# The clean limit behind the first-order ferromagnetic transition

## 1. The result and its assumption

In the theory of Belitz, Kirkpatrick and Vojta, the soft particle-hole modes of a clean three-dimensional metal add a logarithm to the Landau free-energy density of a ferromagnet:

$$f=rm^2+um^4+vm^4\ln\left(\frac{m^2}{m_0^2}+\frac{T^2}{T_0^2}\right),\qquad v>0. \tag{1}$$

Here $m\ge0$ is the dimensionless magnetisation, taken as uniform and fixed by minimising $f$. The coefficient $r$ tunes the transition, and $m_0$ and $T_0$ are constant scales. We set $k_B=1$ in formulas, so temperatures are energies.

The assumption we examine is the word *clean*: the electrons have an infinite elastic lifetime. We will find where it enters, replace it by a finite lifetime, and calculate what changes. At each prompt, write down an answer before reading on.

> **Predict.** At $T=0$, which function of $m$ should you minimise to find the point where a magnetised state coexists with the paramagnet?

Coexistence requires $f=0$ and $\partial f/\partial m=0$ at some $m>0$. Together these say that the minimum of $f/m^2$ is zero. Setting the derivative of $f/m^2$ with respect to $m^2$ to zero gives $u+v+v\ln(m^2/m_0^2)=0$, and the value of $f/m^2$ there is $r-vm^2$. The magnetisation therefore jumps from zero to $m_1$ at $r=r_1$, where

$$m_1^2=m_0^2\,e^{-1-u/v},\qquad r_1=vm_1^2. \tag{2}$$

At $T>0$, Eq. (1) can be expanded in $m^2$, and the coefficient of $m^4$ is $u+2v\ln(T/T_0)$. It changes sign at the tricritical temperature, whose clean value we call $T_*$:

$$T_*=T_0\,e^{-u/(2v)}. \tag{3}$$

Equations (2) and (3) use the logarithm in two limits, $T=0$ and $m\to0$. We need a model of the modes that reproduces both limits and has room for a lifetime.

## 2. Where the lifetime enters

The model has three premises.

1. The band is isotropic and linearised at the Fermi surface, with Fermi velocity $v_F$ and density of states $\nu$ per spin and volume. The magnetisation splits the two spin bands by $\Delta=\lambda m$, where $\lambda$ is a constant energy.
2. A contact repulsion $U$ is treated at second order. We keep the term quadratic in $P$, the dynamic part of the long-wavelength spin-flip susceptibility $\nu-P$. Everything else is taken to be regular and is represented by $rm^2+um^4$, with constant $u$.
3. The bosonic Matsubara frequencies $\Omega_n=2\pi nT$, written as energies, are cut off at $E$. The variable $x=\hbar v_Fq$, with $q$ the wave number, is cut off at $\Lambda$. We work to leading order in the ratios of $T$ and $\Delta$ to these cutoffs.

For $\Omega>0$, $P$ is an average over the Fermi surface of the propagator of a particle and a hole of opposite spin. With $c$ the cosine of the angle between the velocity and the wave vector,

$$P=\nu\Omega\int_{-1}^{1}\frac{dc}{2}\,\frac{1}{z+ixc}=\frac{\nu\Omega}{x}\arctan\frac{x}{z},\qquad z=a+i\Delta. \tag{4}$$

The prefactor $\Omega$ counts the fermionic frequencies in the window $-\Omega<\omega<0$, where the particle and the hole have frequencies of opposite sign. The quantity $a$ is the difference of the frequencies in their two inverse propagators. For electrons with no self-energy,

$$a=\Omega.$$

**This equality is the clean assumption.** It lets the denominator in Eq. (4) vanish when $\Omega$, $q$ and $\Delta$ go to zero together, which is what makes the mode soft. We keep $a$ as a separate symbol so that the next steps also hold when the assumption is dropped.

Negative frequencies give the complex conjugate of Eq. (4), and the term $n=0$ vanishes. The second-order free energy is then

$$\delta f=-\frac{U^2}{2}\,T\sum_n\int\frac{d^3q}{(2\pi)^3}P^2=-\frac{(U\nu)^2}{2\pi^2(\hbar v_F)^3}\,T\sum_{n\ge1}\Omega_n^2\,\mathrm{Re}\int_0^\Lambda\arctan^2\frac{x}{z}\,dx. \tag{5}$$

> **Predict.** Expand the last integrand for $x\gg|z|$. Which term produces a logarithm?

The expansion begins $\pi^2/4-\pi z/x$, and the second term does it. Since the integral is $z$ times a function of $\Lambda/z$, it equals

$$\frac{\pi^2\Lambda}{4}-\pi z\ln\frac{\Lambda}{z}+c_0z+O(z^2/\Lambda),$$

with a real constant $c_0$. The first term and the real parts of the terms linear in $z$ do not depend on $\Delta$. The remainder is a power series in $z$, which premise 2 counts as regular. This leaves $\pi z\ln z$. With $y=\Delta^2/a^2$, its dependence on $\Delta$ follows from $\mathrm{Re}(z\ln z)-a\ln a=-a\,\varphi(y)$, where

$$\varphi(y)=\sqrt y\,\arctan\sqrt y-\tfrac12\ln(1+y)=\frac y2-\frac{y^2}{12}+\frac{y^3}{30}-\dots \tag{6}$$

We measure $f$ from its value at $m=0$ and absorb the term $y/2$, which is proportional to $m^2$, into $r$. From here on $r$ is the complete coefficient of $m^2$, so $r=0$ marks the instability of the paramagnet at any temperature and lifetime. With $N=E/(2\pi T)$,

$$f=rm^2+um^4+\frac{48\pi v}{\lambda^4}\,T\sum_{n=1}^{N}\Omega_n^2\,a_n\left[\varphi(y_n)-\frac{y_n}{2}\right],\qquad v=\frac{(U\nu)^2\lambda^4}{96\pi^2(\hbar v_F)^3}. \tag{7}$$

The constant $v$ is positive, and Section 3 shows that it is the $v$ of Eq. (1). By Eq. (6), the complete coefficient of $m^4$ is

$$u_4=u-4\pi v\,T\sum_{n=1}^{N}\frac{\Omega_n^2}{a_n^3}. \tag{8}$$

> **Predict.** Could the higher powers of $m$ in Eq. (7) produce a jump even when $u_4$ is positive?

They cannot. Differentiating Eq. (6) gives

$$\varphi'(y)=\frac12\int_0^1\frac{dt}{1+yt^2},\qquad \varphi'''(y)=\int_0^1\frac{t^4\,dt}{(1+yt^2)^3}>0.$$

The second derivative of $f$ with respect to $m^2$ therefore increases from its initial value $2u_4$. If $u_4\ge0$, then $f$ is convex in $m^2$, and the minimum moves continuously away from zero as $r$ turns negative. If $u_4<0$, then $f$ is already negative at small $m$ when $r=0$, so a jump has occurred at positive $r$. The sign of $u_4$ decides the order of the transition.

## 3. Recovering the clean result

Put $a_n=\Omega_n$. Equation (8) then contains the harmonic sum, $u_4=u-2v\sum_{n=1}^N 1/n$. For large $N$ this sum is $\ln N+\gamma_E$, where $\gamma_E$ is Euler's constant. Hence

$$u_4=u+2v\ln\frac{T}{T_0},\qquad T_0=\frac{e^{\gamma_E}E}{2\pi}.$$

At $T=0$, replace $T\sum_n$ by $\int d\Omega/2\pi$ and set $w=\Omega/\Delta$. The last term of Eq. (7) becomes $24vm^4J(E/\Delta)$, with

$$J(W)=\int_0^W\left[w^3\varphi(w^{-2})-\frac w2\right]dw=\frac{W^3}{3}\arctan\frac1W-\frac{W^4}{8}\ln\left(1+\frac1{W^2}\right)-\frac{5W^2}{24}-\frac{\ln(1+W^2)}{24}.$$

For large $W$, $24J\to-2\ln W-7/6$. The term is thus $vm^4\ln(m^2/m_0^2)$ with $\lambda m_0=e^{7/12}E$. Both limits of Eq. (1) are recovered, with the same $v$. Premise 3 requires $T_*\ll E$, so we take $u>0$ and $e^{-u/(2v)}\ll1$.

> **Predict.** Does the ratio of the splitting at the jump, $\Delta_1=\lambda m_1$, to $T_*$ depend on the interaction or on the cutoff?

It depends on neither. By Eqs. (2) and (3), both energies are proportional to $Ee^{-u/(2v)}$, which cancels:

$$\frac{\Delta_1}{T_*}=2\pi\,e^{1/12-\gamma_E}. \tag{9}$$

The ratio is 3.83. One energy therefore sets the scale of both the jump and the tricritical point.

## 4. Dropping the assumption

We add a fourth premise, which specifies the scattering.

4. Spin-up and spin-down electrons move in two weak, short-ranged random potentials that have equal strength and are statistically independent. In the Born approximation each electron has the self-energy $-i(\hbar/2\tau)\,\mathrm{sgn}\,\omega$, with lifetime $\tau$. The energy $\Gamma=\hbar/\tau$ is small compared with the cutoffs and the Fermi energy. We use the disorder average of $P$ in Eq. (5) and hold $u$, $v$ and $\lambda$ fixed.

All results below are for this spin-dependent scattering, under premises 1 to 4.

> **Predict.** The frequency appears twice in Eq. (4), as the prefactor and inside $z$. Which of the two is changed by scattering?

Because the potentials are independent, the average of the product of an up and a down propagator is the product of their averages. In the window $-\Omega<\omega<0$ the two self-energies have opposite signs, so each adds $\Gamma/2$ to the frequency difference. The number of frequencies in the window stays the same. The prefactor is therefore unchanged, while

$$a_n=\Omega_n+\Gamma. \tag{10}$$

The denominator of Eq. (4) now has a real part of at least $\Gamma$. The mode is no longer soft, and the sum in Eq. (8) stays finite as $T\to0$.

## 5. The first correction to the tricritical temperature

> **Predict.** Does the tricritical point move up or down? Is the shift linear or quadratic in $\Gamma$?

Every term of the sum in Eq. (8) becomes smaller, so $u_4$ rises and a lower temperature is needed to make it negative. To find the power, define $g=\Gamma/(2\pi T)$. Then $u_4=u-2v\sum_{n=1}^N n^2/(n+g)^3$. Adding and subtracting the harmonic sum gives

$$u_4=2v\left[\ln\frac{T}{T_*}+F(g)\right],\qquad F(g)=\sum_{n=1}^\infty\left[\frac1n-\frac{n^2}{(n+g)^3}\right]. \tag{11}$$

The sum defining $F$ converges, which allowed us to send $N$ to infinity. To evaluate it, write

$$\frac{n^2}{(n+g)^3}=\frac1{n+g}-\frac{2g}{(n+g)^2}+\frac{g^2}{(n+g)^3}$$

and use the series for the digamma function $\psi$ and its derivatives. The tricritical temperature $T_{\rm tc}$ solves $u_4=0$, that is,

$$\ln\frac{T_*}{T_{\rm tc}}=F\!\left(\frac{\Gamma}{2\pi T_{\rm tc}}\right),\qquad F(g)=\psi(1+g)+\gamma_E+2g\,\psi'(1+g)+\frac{g^2}{2}\psi''(1+g). \tag{12}$$

For small $g$ the summand in Eq. (11) is $3g/n^2$. Since $\sum 1/n^2=\pi^2/6$, we have $F\simeq\pi^2g/2$. To linear order the left side of Eq. (12) is $(T_*-T_{\rm tc})/T_*$, and the right side is $\pi\Gamma/(4T_*)$. The first correction is therefore

$$\boxed{T_{\rm tc}\simeq T_*-\frac{\pi}{4}\,\Gamma}\qquad(\Gamma\ll T_*). \tag{13}$$

The shift is downward and linear in $\Gamma$. Its coefficient contains neither $u$ nor $v$.

> **Predict.** As $\Gamma$ grows, does $T_{\rm tc}$ approach zero gradually at infinite $\Gamma$, or reach zero at a finite $\Gamma$?

Treat $g$ as a parameter in Eq. (12), so that $T_{\rm tc}=T_*e^{-F(g)}$ and $\Gamma=2\pi gT_*e^{-F(g)}$. Each term of $F$ increases with $g$, so $T_{\rm tc}$ falls steadily. For large $g$, $\psi\simeq\ln g$, $2g\psi'\to2$ and $g^2\psi''/2\to-1/2$, which gives $F\simeq\ln g+\gamma_E+3/2$. The factor $g$ then cancels in $\Gamma$, and $T_{\rm tc}$ reaches zero at the finite value

$$\Gamma_c=2\pi\,e^{-\gamma_E-3/2}\,T_*. \tag{14}$$

The ratio $\Gamma_c/T_*$ is 0.787.

Solving Eq. (12) between the clean limit and $\Gamma_c$ gives the full curve in the figure, which has no free parameter when $T_{\rm tc}$ and $\Gamma$ are measured in units of $T_*$. The transition is first order below this curve and continuous above it. The linear formula (13) follows the curve at small $\Gamma$ but still gives $T_{\rm tc}/T_*$ = 0.38 at $\Gamma_c$, where the full result drops steeply to zero.

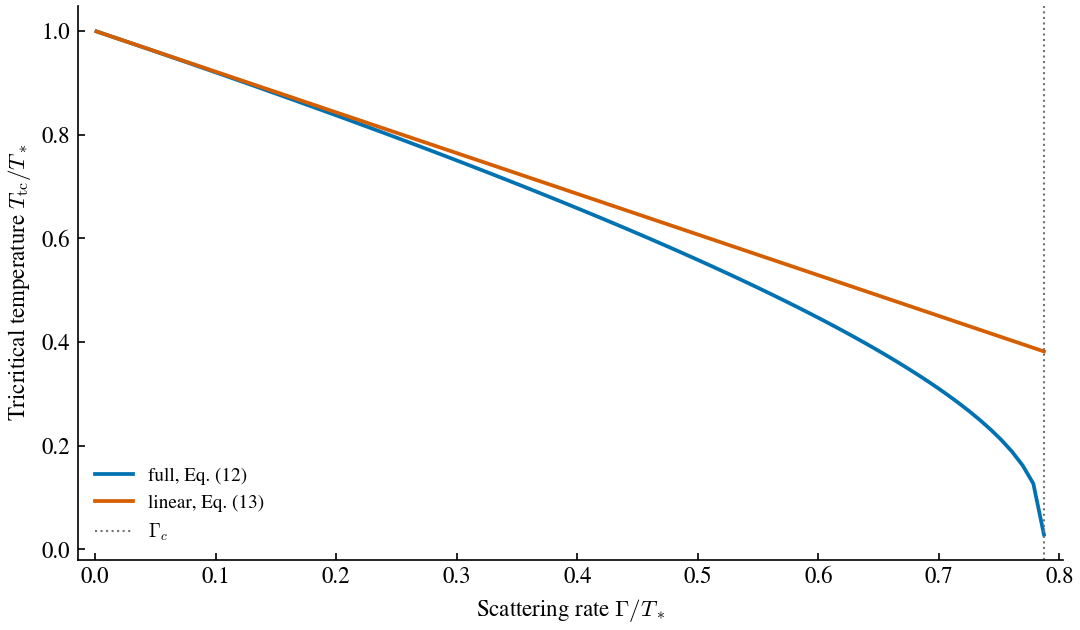

## 6. The first correction to the jump

At $T=0$ the last term of Eq. (7) comes from

$$-\frac{24v}{\lambda^4}\,\mathrm{Re}\int_0^E\Omega^2\,z\ln z\,d\Omega,\qquad z=\Omega+b,\qquad b=\Gamma+i\Delta,$$

with its terms of order $\Delta^0$ and $\Delta^2$ removed. Integrate by parts three times, using the fact that the third derivative of $z^4\ln z/24$ is $z\ln z+13z/12$. The lower limit leaves $(2v/\lambda^4)\,\mathrm{Re}(b^4\ln b)$ plus a polynomial. For large $E$ the upper limit adds another polynomial. Their sum is of second degree in $\Delta^2$, and its $\Delta^4$ coefficient does not depend on $\Gamma$.

Three conditions fix the polynomial: $f$ vanishes at $m=0$, the coefficient of $m^2$ is $r$, and $\Gamma=0$ returns the clean result. They give

$$f=rm^2+\frac{v}{\lambda^4}\left\{2\,\mathrm{Re}\left[b^4\ln\frac{b}{\Delta_1}\right]-\Delta^4-2\Gamma^4\ln\frac{\Gamma}{\Delta_1}+\Gamma^2\Delta^2\left[12\ln\frac{\Gamma}{\Delta_1}+7\right]\right\}, \tag{15}$$

where the logarithm is on its principal branch.

> **Predict.** For $\Gamma\ll\Delta$, which power of $m$ multiplies the term linear in $\Gamma$? Remember that $b$ is then close to the imaginary axis.

The braces have the dimension of an energy to the fourth power, so the term is proportional to $\Gamma\Delta^3$. Its coefficient comes from the phase of $b$. At $b=i\Delta$ we have $b^3=-i\Delta^3$, and the logarithm has the imaginary part $\pi/2$. Hence

$$2\Gamma\,\mathrm{Re}\left[4b^3\ln\frac{b}{\Delta_1}+b^3\right]=4\pi\Gamma\Delta^3.$$

Carrying the expansion one order further,

$$f=rm^2+vm^4\left[\ln\frac{m^2}{m_1^2}-1\right]+4\pi v\,\frac{\Gamma}{\lambda}\,m^3-12v\,\frac{\Gamma^2}{\lambda^2}\,m^2\ln\frac{\Delta}{\Gamma}+O(\Gamma^3). \tag{16}$$

The first two terms are Eq. (1) at $T=0$, rewritten with Eq. (2). The first correction is a positive cubic term, which raises the free energy of the magnetised state relative to the paramagnet.

> **Predict.** Call the new jump $m_\Gamma$ and the new coexistence point $r_\Gamma$. Which changes by the larger fraction?

Minimise $f/m^2$ as in Section 1, keeping the term linear in $\Gamma$. The stationarity condition is

$$4vm\ln\frac{m}{m_1}+4\pi v\,\frac{\Gamma}{\lambda}=0,$$

which moves the minimum by $-\pi\Gamma/\lambda$. Because the clean function is stationary at $m_1$, the linear change in the minimum value is the perturbation evaluated at $m_1$, namely $4\pi v\Gamma m_1/\lambda$. The coexistence value of $r$ falls by that amount. For $\Gamma\ll\Delta_1$,

$$\boxed{\frac{m_\Gamma}{m_1}\simeq1-\pi\frac{\Gamma}{\Delta_1},\qquad \frac{r_\Gamma}{r_1}\simeq1-4\pi\frac{\Gamma}{\Delta_1}.} \tag{17}$$

The fractional change of the coexistence point is four times that of the jump. The clean relation $r_1=vm_1^2$ would have suggested a factor of two, so that relation does not survive the correction.

Equation (15) also checks Section 5. Expanding it in the opposite limit, $\Delta\ll\Gamma$, gives

$$u_4=v\left[2\ln\frac{\Gamma}{\Delta_1}+\frac{19}{6}\right].$$

This vanishes at $\Gamma=e^{-19/12}\Delta_1$, which by Eq. (9) equals the $\Gamma_c$ of Eq. (14). By the criterion of Section 2, the transition at $T=0$ is first order for $\Gamma<\Gamma_c$ and continuous for $\Gamma\ge\Gamma_c$.

## 7. The size of the correction in a pressure-tuned ferromagnet

Take a model weak itinerant ferromagnet under pressure. Its assumed parameters are a clean tricritical temperature of 5 K, a Fermi velocity of 10⁵ m/s, and a parabolic band with Fermi wave number $k_F$ of 5 nm$^{-1}$. All numbers below belong to this model.

We also assume that $r$ rises linearly with pressure, with a slope independent of $\Gamma$. Then $r_\Gamma$ is proportional to the pressure interval between the instability of the paramagnet and the coexistence point.

The Fermi energy $E_F=\hbar v_Fk_F/2$ is 165 meV. By Eq. (9) the clean splitting $\Delta_1$ is 1.65 meV. We describe the scattering by the mean free path $\ell=v_F\tau$, so that $\Gamma=\hbar v_F/\ell$. For an assumed $\ell$ of 2000 nm, $\Gamma$ is 0.0329 meV, or 0.382 K in temperature units.

> **Predict.** For this mean free path $\Gamma/E_F$ is 2.00 × 10⁻⁴. Is the fractional shift of the tricritical temperature of that size?

It is larger by a factor of 300, because Eq. (13) compares $\Gamma$ with $T_*$ and does not contain $E_F$. The linear corrections are these:

- The tricritical temperature falls by 0.300 K, or 6.00 %.
- The jump of the magnetisation at $T=0$ falls by 6.26 %.
- The pressure interval shrinks by 25.0 %.

To see how much the higher orders add, compare the linear formulas (13) and (17) with the unexpanded ones. In the table, "full" means the root of Eq. (12) for $T_{\rm tc}$, and the minimum of $f/m^2$ from Eq. (15) for the other two quantities. All four mean free paths are assumed values.

| $\ell$ (nm) | $\Gamma/\Gamma_c$ | $T_{\rm tc}$ (K), linear | $T_{\rm tc}$ (K), full | $m_\Gamma/m_1$, linear | $m_\Gamma/m_1$, full | $r_\Gamma/r_1$, linear | $r_\Gamma/r_1$, full |
|---|---|---|---|---|---|---|---|
| 8000 | 0.0243 | 4.93 | 4.92 | 0.984 | 0.984 | 0.937 | 0.939 |
| 2000 | 0.0970 | 4.70 | 4.70 | 0.937 | 0.937 | 0.750 | 0.776 |
| 600 | 0.323 | 4.00 | 3.95 | 0.791 | 0.781 | 0.166 | 0.395 |
| 250 | 0.776 | 2.60 | 2.17 | 0.499 | 0.407 | −1.00 | 0.0355 |

At 2000 nm the full reductions are 6.08 % for the tricritical temperature, 6.34 % for the jump and 22.4 % for the pressure interval. The linear formula overstates the last of these. The term of order $\Gamma^2\ln(\Delta/\Gamma)$ in Eq. (16) acts in that direction, since it is negative and offsets part of the cubic term.

> **Predict.** In the last row the linear value of $r_\Gamma/r_1$ is negative. Has the transition become continuous there?

It has not. The order is decided by $u_4$, and in that row $\Gamma$ is still below $\Gamma_c$. The full $r_\Gamma$ is positive, and so is the jump. The negative entry comes from using Eq. (17) where its correction term exceeds one.

The first-order transition at $T=0$ ends at the mean free path set by Eq. (14):

$$\ell_c=\frac{\hbar v_F}{\Gamma_c}=\frac{e^{\gamma_E+3/2}}{2\pi}\,\frac{\hbar v_F}{T_*}.$$

In the model $\ell_c$ is 194 nm. There $k_F\ell_c$ is 970 and $\Gamma_c/E_F$ is 0.00206, so $\Gamma$ is still small compared with the Fermi energy, as premise 4 requires. In terms of this length, the linear fractional reduction of the tricritical temperature is 0.618 times $\ell_c/\ell$. For the scattering considered here, the clean results (2) and (3) thus require $\ell\gg\ell_c$, a stronger condition than $k_F\ell\gg1$.